# Arctangent current law of a self-heated metallic filament

A metallic filament that carries current heats itself. Its resistivity rises with temperature, so its current grows more slowly than its voltage. For a filament cooled through its two ends, the heat equation and the Wiedemann-Franz law together give this current in closed form.

## Premises and conventions

The filament is a straight conductor of length $\ell$ and uniform cross-section $A$. The coordinate $x$ runs along it from $-\ell/2$ to $\ell/2$. The derivation rests on these premises:

1. The state is steady, and temperature $T(x)$ and current density are uniform over each cross-section.
2. Ohm's law holds locally with resistivity $\rho(T)$.
3. The thermal conductivity $\kappa$ is constant.
4. The Wiedemann-Franz law holds at each point, with a constant Lorenz number $L$:
$$\kappa\,\rho(T)=L\,T .$$
5. Both ends are held at the absolute temperature $T_0$.
6. No heat leaves through the side, and Joule heat is the sole heat source. Thermoelectric heat is left out.

The voltage $V$ is the drop between the two filament ends, without any series resistance. Current $I$ and voltage are first taken as non-negative.

Premises 3 and 4 make the resistivity proportional to temperature:

$$\rho(T)=\frac{L\,T}{\kappa}. \tag{1}$$

At vanishing current the whole filament is at $T_0$, and its conductance is

$$G(0)=\frac{A}{\rho(T_0)\,\ell}=\frac{\kappa A}{L\,T_0\,\ell}. \tag{2}$$

## Step 1: heat balance

By Fourier's law, the heat current in the direction of increasing $x$ is $-\kappa A\,dT/dx$. A slice of thickness $dx$ has the resistance $\rho\,dx/A$ and produces the Joule heat $I^2\rho\,dx/A$ per unit time. In the steady state this heat equals the outflow minus the inflow by conduction:

$$-\kappa A\,\frac{d^2T}{dx^2}\,dx=\frac{I^2\rho}{A}\,dx .$$

Inserting equation (1) and dividing by $\kappa A\,dx$ gives

$$\frac{d^2T}{dx^2}+k^2T=0,\qquad k=\frac{I\sqrt L}{\kappa A}. \tag{3}$$

The equation is linear in $T$ because the heat source is itself proportional to $T$.

## Step 2: temperature profile

For $I>0$ the general solution of equation (3) is

$$T(x)=a\cos kx+b\sin kx .$$

Define the dimensionless current

$$\theta=\frac{k\ell}{2}=\frac{I\,\ell\sqrt L}{2\kappa A}. \tag{4}$$

The end conditions $T(\pm\ell/2)=T_0$ read

$$a\cos\theta+b\sin\theta=T_0,\qquad a\cos\theta-b\sin\theta=T_0 .$$

Their sum and difference give $a\cos\theta=T_0$ and $b\sin\theta=0$.

An absolute temperature must be positive everywhere, which limits $\theta$:

- For $\theta\ge\pi$, the phase $kx$ covers at least a full period. Every solution then has a zero inside the filament or at its ends, so this range is excluded.
- For $0<\theta<\pi$, $\sin\theta$ is nonzero and therefore $b=0$. The temperature at the middle is $a=T_0/\cos\theta$, which is positive and finite if and only if $\theta<\pi/2$.

Hence $0<\theta<\pi/2$, and the profile is

$$T(x)=T_0\,\frac{\cos kx}{\cos\theta}. \tag{5}$$

Since $|kx|\le\theta<\pi/2$, the cosine is largest at $x=0$. The peak temperature therefore lies at the middle:

$$T_{\max}=\frac{T_0}{\cos\theta}. \tag{6}$$

At $I=0$ the solution is $T=T_0$, which equation (5) also gives with $k=\theta=0$.

## Step 3: voltage across the filament

The voltage is the sum of the local ohmic drops. With equations (1) and (5),

$$V=\int_{-\ell/2}^{\ell/2}\frac{I\rho}{A}\,dx
=\frac{I L}{\kappa A}\,\frac{T_0}{\cos\theta}\int_{-\ell/2}^{\ell/2}\cos kx\,dx .$$

The integral equals $2\sin\theta/k$. From equation (3), $IL/(\kappa A)=k\sqrt L$. The factor $k$ cancels, and

$$V=2T_0\sqrt L\,\tan\theta . \tag{7}$$

This defines the voltage scale

$$V_s=2T_0\sqrt L,\qquad \tan\theta=\frac{V}{V_s}. \tag{8}$$

## Step 4: current law

On $0\le\theta<\pi/2$ the tangent rises steadily from zero without bound. Each voltage $V\ge0$ therefore belongs to one value $\theta=\arctan(V/V_s)$. Solving equation (4) for the current gives

$$I=\frac{2\kappa A}{\ell\sqrt L}\,\arctan\frac{V}{V_s}.$$

The prefactor follows from equations (2) and (8):

$$G(0)\,V_s=\frac{\kappa A}{L T_0\ell}\,2T_0\sqrt L=\frac{2\kappa A}{\ell\sqrt L}.$$

The current law is therefore

$$\boxed{I=G(0)\,V_s\arctan\frac{V}{V_s},\qquad V_s=2T_0\sqrt L} \tag{9}$$

Reversing the current leaves the Joule heat and the temperature profile unchanged, while the voltage changes sign. Equation (9) is odd in $V$ and so holds for both polarities.

## Step 5: peak temperature

The identity $1/\cos^2\theta=1+\tan^2\theta$ turns equation (6) into

$$\boxed{T_{\max}=T_0\sqrt{1+\frac{V^2}{V_s^2}}=\sqrt{T_0^2+\frac{V^2}{4L}}} \tag{10}$$

Length, cross-section and thermal conductivity have cancelled. Within the premises, two filaments of different size have the same peak temperature if they share $T_0$, $L$ and $V$. Their currents depend on their size through $G(0)$.

## What the law says about the filament

**Low voltage.** Expanding the arctangent about zero gives

$$I=G(0)\,V\left[1-\frac{V^2}{3V_s^2}+\dots\right].$$

The first term is Ohm's law at $T_0$. The second is the leading reduction of the current by self-heating.

**Differential conductance.** Differentiating equation (9) and using equation (10) gives

$$\frac{dI}{dV}=\frac{G(0)}{1+V^2/V_s^2}=G(0)\left(\frac{T_0}{T_{\max}}\right)^2 .$$

The slope stays positive at every finite voltage, so the model has no negative differential resistance. With $T_0$ known, the ratio of the slope to its zero-voltage value gives the peak temperature.

**Mean temperature.** Because $\rho$ is proportional to $T$, the resistance $V/I$ is proportional to the length average $\bar T$ of the temperature:

$$\frac{\bar T}{T_0}=G(0)\,\frac{V}{I}=\frac{V/V_s}{\arctan(V/V_s)} .$$

**Current limit.** As $V\to\infty$, the arctangent tends to $\pi/2$. The current approaches $\pi G(0)V_s/2$ from below. A current source set to this value or above has no steady state within the premises.

How does the current pass from Ohm's law to its limit as the voltage rises? The plot shows equation (9) in the scaled variables $V/V_s$ and $I/(G(0)V_s)$, in which all filaments within the premises share one curve. The current follows the ohmic line at low voltage, has dropped to 0.79 of the ohmic value at $V=V_s$, and then flattens towards the limit.

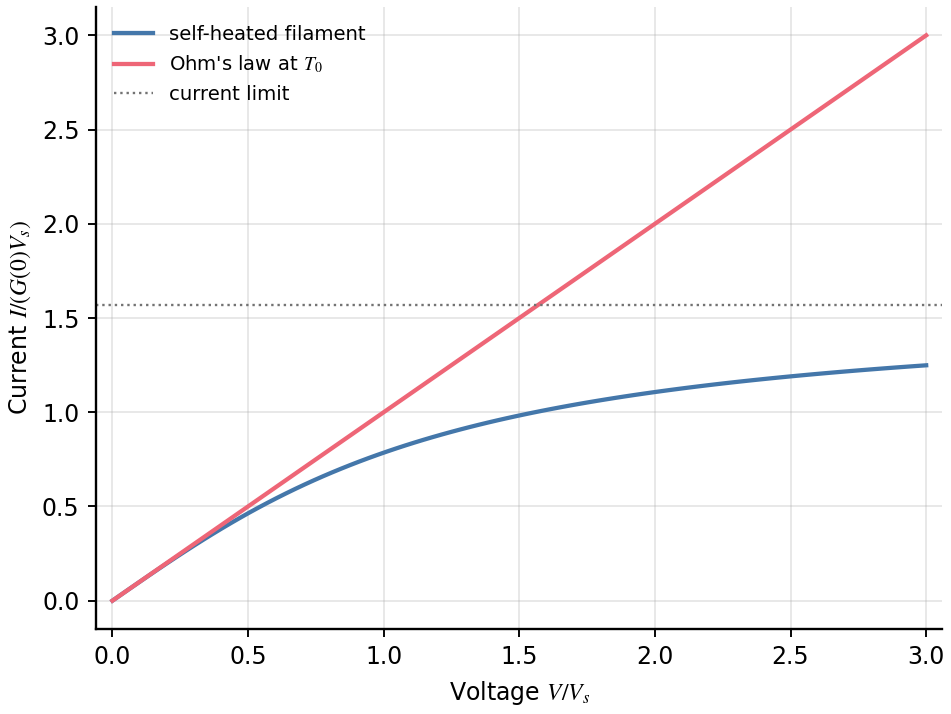

**Energy check.** The heat leaving through both ends per unit time is

$$2\kappa A\,kT_0\tan\theta=\left(\frac{\kappa A k}{\sqrt L}\right)\left(2T_0\sqrt L\tan\theta\right)=IV ,$$

which equals the electrical power, as the steady state requires.

## Numerical illustration: a model copper filament

Take a model copper filament with its ends at 300 K and a voltage of 0.1 V between them. Its assumed parameters are a thermal conductivity of 50 W/(m K), a length of 50 nm and a cross-section of 20 nm². The Lorenz number is assumed to have the Sommerfeld value, which holds for degenerate electrons with elastic scattering:

$$L=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 .$$

Here $k_B$ is the Boltzmann constant and $e$ the elementary charge. The results belong to this model and are not measured properties of copper.

The Lorenz number is 2.44 × 10⁻⁸ V²/K², and equation (8) gives a voltage scale $V_s$ of 93.8 mV. The applied voltage exceeds this scale, with a ratio $V/V_s$ of 1.07. The other results follow in turn:

| Quantity | Formula | Value |
|---|---|---|
| Zero-voltage resistance | $1/G(0)$ | 366 Ω |
| Current | $G(0)V_s\arctan(V/V_s)$ | 0.209 mA |
| Current without self-heating | $G(0)V$ | 0.273 mA |
| Resistance at the applied voltage | $V/I$ | 478 Ω |
| Peak temperature | $\sqrt{T_0^2+V^2/(4L)}$ | 439 K |
| Mean temperature | $T_0(V/V_s)/\arctan(V/V_s)$ | 391 K |
| Relative slope $(dI/dV)/G(0)$ | $(T_0/T_{\max})^2$ | 0.468 |

The middle of the filament is thus 139 K hotter than its ends. This rise follows from the end temperature, the voltage and the Lorenz number. The assumed length, cross-section and thermal conductivity affect the current but leave the temperature rise unchanged.